# Classifying continuous order-disorder transitions of an adlayer, with p(2×1) O on W(110)

## Premises and conventions

I want the symmetry classes open to a continuous ordering transition in a commensurate adlayer. I assume:

1. The adsorption sites form a two-dimensional Bravais net with primitive vectors $\mathbf a_1,\mathbf a_2$. Each site carries one occupation variable and has the full point symmetry of the net, which includes the twofold rotation $C_2$.
2. Interactions are short-ranged, and the coarse-grained free energy is analytic in the occupation deviations $m(\mathbf R)$ from the mean coverage.
3. The transition persists along a line in parameter space with a fixed superstructure, without any extra tuning of the interactions.

I write a wavevector by its phases $(x,y)=(\mathbf k\cdot\mathbf a_1,\mathbf k\cdot\mathbf a_2)$, modulo $2\pi$. A *class* means the group acting on the uniform order parameter, together with its action. Shared critical exponents within a class would need the universality hypothesis in addition.

## Step 1: one star orders

Translation symmetry makes the quadratic free energy diagonal,
$$F_2=\sum_{\mathbf q} r(\mathbf q)\,|m_{\mathbf q}|^2,\qquad r(g\mathbf q)=r(\mathbf q),\quad r(\mathbf q+\mathbf G)=r(\mathbf q),$$
for every point operation $g$ and reciprocal vector $\mathbf G$. All arms of the star of $\mathbf k$ share one coefficient. Two different stars reach zero together only if a further parameter is tuned, which premise 3 excludes. The order parameter is therefore the set of amplitudes on one star.

## Step 2: the Lifshitz condition

The ordering wavevector must minimise $r$, so $\nabla r(\mathbf k)=0$. Near $\mathbf k$, a linear term $\mathbf p\cdot\nabla r(\mathbf k)$ would be the Lifshitz invariant, of the form $i(\psi^*\nabla\psi-\psi\nabla\psi^*)$ in real space.

Suppose $g\mathbf k=\mathbf k+\mathbf G$. Differentiating $r(g\mathbf q)=r(\mathbf q)$ at $\mathbf k$ and using periodicity gives
$$\nabla r(\mathbf k)=g\,\nabla r(\mathbf k).$$

- If a nontrivial rotation leaves $\mathbf k$ fixed modulo $\mathbf G$, the gradient vanishes, because such a rotation fixes no nonzero vector.
- Otherwise the operations that fix $\mathbf k$ are the identity and at most one mirror, since two different mirrors multiply to a rotation. A direction then remains along which symmetry does not set the derivative to zero. Keeping $\mathbf k$ in place would need tuning, against premise 3.

A nontrivial rotation group of a net contains a rotation of order 2 or 3, so there are two cases.

**Order 2.** $-\mathbf k=\mathbf k+\mathbf G$ gives $2x=2y=0$ modulo $2\pi$. Besides $\mathbf k=0$, the solutions are $(\pi,0)$, $(0,\pi)$ and $(\pi,\pi)$.

**Order 3.** On the triangular net I take $\mathbf a_1,\mathbf a_2$ at 120° and $\mathbf a_3=-\mathbf a_1-\mathbf a_2$. Invariance makes the three phases equal, and they sum to zero, so $3x=0$ modulo $2\pi$. The new solutions are $\pm\mathbf K=\pm(2\pi/3,2\pi/3)$.

These are the high-symmetry points to which the superstructure is limited.

## Step 3: stars and invariants

For half reciprocal vectors I write $m(\mathbf R)=\sum_i\phi_i\cos(\mathbf k_i\cdot\mathbf R)$ with real $\phi_i$. A translation multiplies each $\phi_i$ by $\pm1$, and point operations permute the arms.

**One arm.** On the square net $(\pi,\pi)$ is mapped to itself, which gives c(2×2). A translation takes $\phi\to-\phi$. This is the Ising class.

**Two arms.** On the square net a fourfold rotation exchanges $(\pi,0)$ and $(0,\pi)$. On the centred rectangular net the mirror $\mathbf a_1\leftrightarrow\mathbf a_2$ does so. Translations flip $\phi_1$ and $\phi_2$ independently, so each enters with even powers. There is no cubic invariant, and to fourth order
$$f=r(\phi_1^2+\phi_2^2)+u(\phi_1^2+\phi_2^2)^2+v\,\phi_1^2\phi_2^2 .$$
This is the XY model with cubic anisotropy. With $\phi_1=\phi\cos\theta$ and $\phi_2=\phi\sin\theta$, the last term is $\tfrac14 v\phi^4\sin^2 2\theta$. For $v>0$ one arm orders, giving (2×1). For $v<0$ both arms order equally, giving p(2×2). The quartic form is bounded below if $u>0$ and $4u+v>0$.

**Arms $\pm\mathbf K$.** Here $m=\psi e^{i\mathbf K\cdot\mathbf R}+\text{c.c.}$ Translations multiply $\psi$ by cube roots of unity, and $C_2$ conjugates it. The invariants up to fourth order are $|\psi|^2$, $\mathrm{Re}\,\psi^3$ and $|\psi|^4$. The group consists of all permutations of the three points $1,e^{\pm2\pi i/3}$. This is the 3-state Potts class of √3×√3.

**Three arms.** On the triangular net the three half vectors are permuted in every way. Translations flip two signs at a time, so the exponents in any invariant monomial are all even or all odd. The cubic invariant is $\phi_1\phi_2\phi_3$. The group permutes the four vectors
$$\mathbf e_\alpha=(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1).$$
It has $4\times6=24$ elements, and they act faithfully because these vectors span the space. It is thus the full permutation group of four states. Order along an $\mathbf e_\alpha$ is p(2×2), in the 4-state Potts class.

| Net and structure | Components | Cubic invariant | Class |
|---|---|---|---|
| square c(2×2) | 1 | none | Ising |
| square (2×1), p(2×2) | 2 | none | XY, cubic anisotropy |
| centred rectangular p(2×1) | 2 | none | XY, cubic anisotropy |
| triangular √3×√3 | 2 | $\mathrm{Re}\,\psi^3$ | 3-state Potts |
| triangular p(2×2) | 3 | $\phi_1\phi_2\phi_3$ | 4-state Potts |

## Step 4: what a cubic invariant does

Along a ray with a nonzero cubic term, choose its sense so that, with $w,u>0$,
$$f=r\phi^2-w\phi^3+u\phi^4=\phi^2\left[u\left(\phi-\frac{w}{2u}\right)^2+r-\frac{w^2}{4u}\right].$$
At $r=w^2/4u>0$ the point $\phi=w/2u$ is already as low as $\phi=0$, which is still a local minimum. Minimising the Landau function therefore gives a jump.

This conclusion does not carry over to the fluctuating two-dimensional system. For the ferromagnetic $q$-state Potts model, set the state probabilities to $p_\alpha=(1+\mathbf e_\alpha\cdot\boldsymbol\phi)/q$ with $\sum_\alpha\mathbf e_\alpha=0$. The mean-field interaction is quadratic in $p_\alpha$. The entropy term $kT\sum_\alpha p_\alpha\ln p_\alpha$ contributes the cubic part
$$-\frac{kT}{6q}\sum_\alpha(\mathbf e_\alpha\cdot\boldsymbol\phi)^3 .$$
For $q=3$, with unit vectors at 120°, the sum is $\tfrac34\phi^3\cos3\theta$. For $q=4$, with the vectors above, it is $24\,\phi_1\phi_2\phi_3$. Both are nonzero, so mean-field theory predicts a jump in both cases.

Yet the nearest-neighbour ferromagnetic Potts model on the square lattice has a continuous transition for $q=2,3,4$, by the theorem of Duminil-Copin, Sidoravicius and Tassion. Hence a cubic invariant does not force a first-order transition in two dimensions for these $q$. The classification names the class of a transition that is continuous; it does not prove that a given adlayer has one.

## Illustration: a model of p(2×1) O on W(110)

I model the sites as a centred rectangular net with $\mathbf a_{1,2}=\tfrac a2(1,\pm\sqrt2)$, at half coverage. The assumed pair energies, positive for repulsion, are $V_1=$ −60 meV for separations $\pm\mathbf a_1,\pm\mathbf a_2$, $V_2=$ 70 meV for $\pm(\mathbf a_1+\mathbf a_2)$, and $V_3=$ 50 meV for $\pm(\mathbf a_1-\mathbf a_2)$. Their lattice transform is
$$V(\mathbf k)=2V_1(\cos x+\cos y)+2V_2\cos(x+y)+2V_3\cos(x-y).$$
With $P=\cos\frac{x+y}2$ and $Q=\cos\frac{x-y}2$ this becomes
$$V(\mathbf k)=4\left(V_2P^2+V_1PQ+V_3Q^2\right)-2(V_2+V_3).$$
The bracket is positive definite if $V_2>0$ and $V_1^2<4V_2V_3$. Here $V_1^2/(4V_2V_3)=$ 0.257, so the minimum lies at $P=Q=0$. That is the two-arm star $(\pi,0),(0,\pi)$, with $V_{\min}=-2(V_2+V_3)=$ −240 meV.

Next I write the occupations as $n_{\mathbf R}=\tfrac12(1+s_{\mathbf R})$ with $\sum_{\mathbf R} s_{\mathbf R}=0$. Apart from constants, the mean-field free energy is
$$F=\frac18\sum_{\mathbf R,\mathbf R'}V_{\mathbf R\mathbf R'}s_{\mathbf R}s_{\mathbf R'}+kT\sum_{\mathbf R}g(s_{\mathbf R}),$$
$$g(s)=\tfrac12\left[(1+s)\ln(1+s)+(1-s)\ln(1-s)\right].$$
The quadratic form is at least $V_{\min}\sum_{\mathbf R} s_{\mathbf R}^2$. Defining $kT_c=-V_{\min}/4=(V_2+V_3)/2$, I get
$$F\ge\sum_{\mathbf R}f_1(s_{\mathbf R}),\qquad f_1(s)=-\tfrac12kT_cs^2+kT\,g(s).$$
Since $g'(s)=\operatorname{artanh}s$, stationarity reads $s=\tanh(T_cs/T)$. The ratio $\operatorname{artanh}(s)/s$ rises from 1 without bound on $0<s<1$. So $f_1$ has its minimum at $s=0$ for $T\ge T_c$, and at $\pm s_*$ with a single $s_*>0$ for $T<T_c$. As $T\to T_c$ from below, $s_*\to0$.

For $T<T_c$, reaching the lowest value $\sum_{\mathbf R}f_1(s_*)$ of this bound requires $s_{\mathbf R}=s_1\cos(\mathbf k_1\cdot\mathbf R)+s_2\cos(\mathbf k_2\cdot\mathbf R)$ and $|s_{\mathbf R}|=s_*$ on every site. The site values are $\pm(s_1+s_2)$ and $\pm(s_1-s_2)$, so one amplitude vanishes and the other is $\pm s_*$. These are the four p(2×1) domains: two orientations, each with two translations. The same choice follows from the quartic term $\tfrac1{12}kT\langle s^4\rangle$, because
$$\langle s^4\rangle=(s_1^2+s_2^2)^2+4s_1^2s_2^2$$
has a positive anisotropy.

For the assumed energies the mean-field transition temperature is $T_c=$ 696 K. At 600 K I find $s_*=$ 0.608, so alternate rows have occupations 0.804 and 0.196. Within this mean-field model the p(2×1) order sets in continuously, and its order parameter belongs to the class of the XY model with cubic anisotropy.

The temperature $T$ is plotted against the mean-field occupations $(1\pm s_*)/2$ of alternate rows, at half coverage and with $V_2=$ 70 meV and $V_3=$ 50 meV held fixed. Reading downwards from $T_c$, the two occupations separate continuously from one half, the left branch belonging to the emptier rows and the right branch to the fuller ones. The line at 600 K cuts the curve at the two occupations found above.

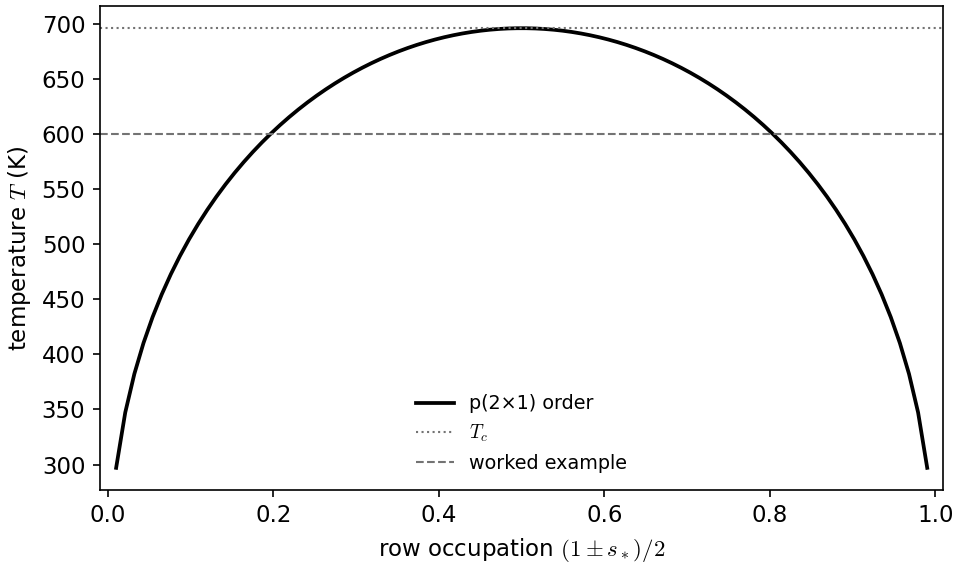

